**Question: Does the electrostatic dispersion limit survive if the particles carry different charges?**

I have charged titania particles in a quiescent sampling vessel on an exhaust line. For equal particles of charge $q$ and mechanical mobility $B$ (drift velocity per unit force), space-charge repulsion gives

$$n(t)=\frac{n_0}{1+q^2Bn_0t/\varepsilon_0},$$

so $n$ stays below $\varepsilon_0/(q^2Bt)$ whatever $n_0$ was. My particles have the same mobility but not all the same charge. Can I put in the mean charge and keep the ceiling?

---

**Answer**

No. With the mean charge, the ceiling can be crossed. Highly charged particles leave first, and the weakly charged remainder disperses more slowly.

**Premises.** All charges are positive and constant in time, and all particles share one $B$. Each charge class starts uniformly distributed. The wall is a conductor at one potential and absorbs what reaches it. Gas flow, diffusion, settling, coagulation and image forces are left out. SI units are used.

**Where equal charge enters**

Let class $i$ have charge $q_i$ and number density $n_i$. Its drift velocity is $Bq_i\mathbf E$, and Gauss's law gives $\nabla\cdot\mathbf E=\rho/\varepsilon_0$ with $\rho=\sum_i q_in_i$. For uniform $n_i$, continuity becomes

$$\frac{dn_i}{dt}=-\frac{B}{\varepsilon_0}\,q_i n_i\,\rho .$$

Summing over classes, with $n=\sum_i n_i$,

$$\frac{dn}{dt}=-\frac{B\rho^2}{\varepsilon_0}.$$

This is where the assumption enters: equal charges let you write $\rho=qn$ with a fixed $q$, and integration then gives your formula. With unequal charges, $\rho/n$ changes with time.

**The first correction**

Let $\bar q$ and $\sigma^2$ be the mean and variance of the charge at $t=0$, and define

$$\delta=\frac{\sigma^2}{\bar q^2},\qquad \tau=\frac{\bar q^2Bn_0t}{\varepsilon_0},\qquad x=\frac{\bar qB}{\varepsilon_0}\int_0^t\rho\,dt'.$$

Each class obeys $n_i=n_i(0)\,e^{-q_ix/\bar q}$. Write $q_i=\bar q(1+\sqrt\delta\,u_i)$, where $u$ has initial mean 0 and variance 1. Hold the distribution of $u$ fixed and expand to first order in $\delta$ at fixed $x$:

$$\frac{n}{n_0}=e^{-x}\left(1+\frac{\delta x^2}{2}\right).$$

Since $\rho=-\bar q\,dn/dx$,

$$\frac{\rho}{\bar qn_0}=e^{-x}\left(1-\delta x+\frac{\delta x^2}{2}\right).$$

The definition of $x$ gives $d\tau/dx=\bar qn_0/\rho$. To first order, therefore,

$$\tau=\int_0^x e^y\left[1+\delta\left(y-\frac{y^2}{2}\right)\right]dy
=e^x-1+\delta\left[e^x\left(2x-2-\frac{x^2}{2}\right)+2\right].$$

Solve this for $e^{-x}$ to first order and insert it into $n/n_0$. The $x^2$ terms cancel, and in the remaining correction $x$ may be replaced by $\ln(1+\tau)$:

$$\boxed{\frac{n}{n_0}=\frac{1}{1+\tau}\left\{1+2\delta\left[\ln(1+\tau)-\frac{\tau}{1+\tau}\right]\right\}}$$

The square bracket vanishes at $\tau=0$ and has derivative $\tau/(1+\tau)^2>0$. The correction is therefore positive at every later time and grows with $\tau$.

**How large it is in your vessel**

The particle material enters this model through $B$ and the charges. I take these assumed values:

- mobility $B$: 3 × 10¹⁰ s/kg
- initial number density: 10⁷ cm⁻³
- charges: 8, 10 and 12 elementary charges, with number fractions 1/4, 1/2 and 1/4
- waiting time: 360 s

These give $\delta=$ 0.0200 and $\tau=$ 31.3.

| Quantity at the end of the wait | Value |
|---|---|
| Density from the equal-charge formula, using $\bar q$ | 3.09 × 10⁵ cm⁻³ |
| First correction, relative to that density | 10.0 % |
| Corrected density | 3.41 × 10⁵ cm⁻³ |
| Density from integrating the three classes numerically | 3.42 × 10⁵ cm⁻³ |
| Supposed ceiling $\varepsilon_0/(\bar q^2Bt)$ | 3.19 × 10⁵ cm⁻³ |

The first-order and numerical densities agree within 1%, and both lie above the supposed ceiling. Setting the boxed result equal to that ceiling gives

$$2\delta\left[\ln(1+\tau)-\frac{\tau}{1+\tau}\right]=\frac1\tau .$$

The left side rises with $\tau$ and the right side falls, so there is one crossing. For these inputs it comes at 162 s.

The corrected density rises through the supposed ceiling, while the equal-charge density stays below it. Both are plotted against the waiting time as fractions of that ceiling, $\varepsilon_0/(\bar q^2Bt)$, which itself falls with time. The mobility is held at 3 × 10¹⁰ s/kg and the initial density at 10⁷ cm⁻³, with charges of 8, 10 and 12 elementary charges in the number fractions given above.

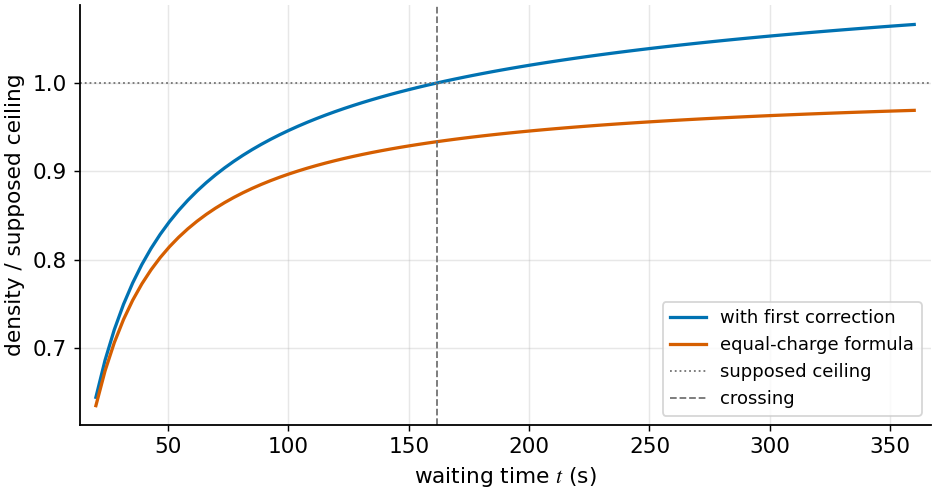

**The ceiling you can keep**

Let $q_{\min}>0$ be the smallest charge present. Then $\rho\ge q_{\min}n$, and the summed equation gives

$$\frac{d}{dt}\left(\frac1n\right)=\frac{B\rho^2}{\varepsilon_0n^2}\ge\frac{Bq_{\min}^2}{\varepsilon_0}
\quad\Longrightarrow\quad
n<\frac{\varepsilon_0}{q_{\min}^2Bt}.$$

This bound needs no small $\delta$ and is still independent of $n_0$. In the example it is 4.99 × 10⁵ cm⁻³. So use the mean charge with the boxed correction to estimate the density, and the smallest charge to bound it.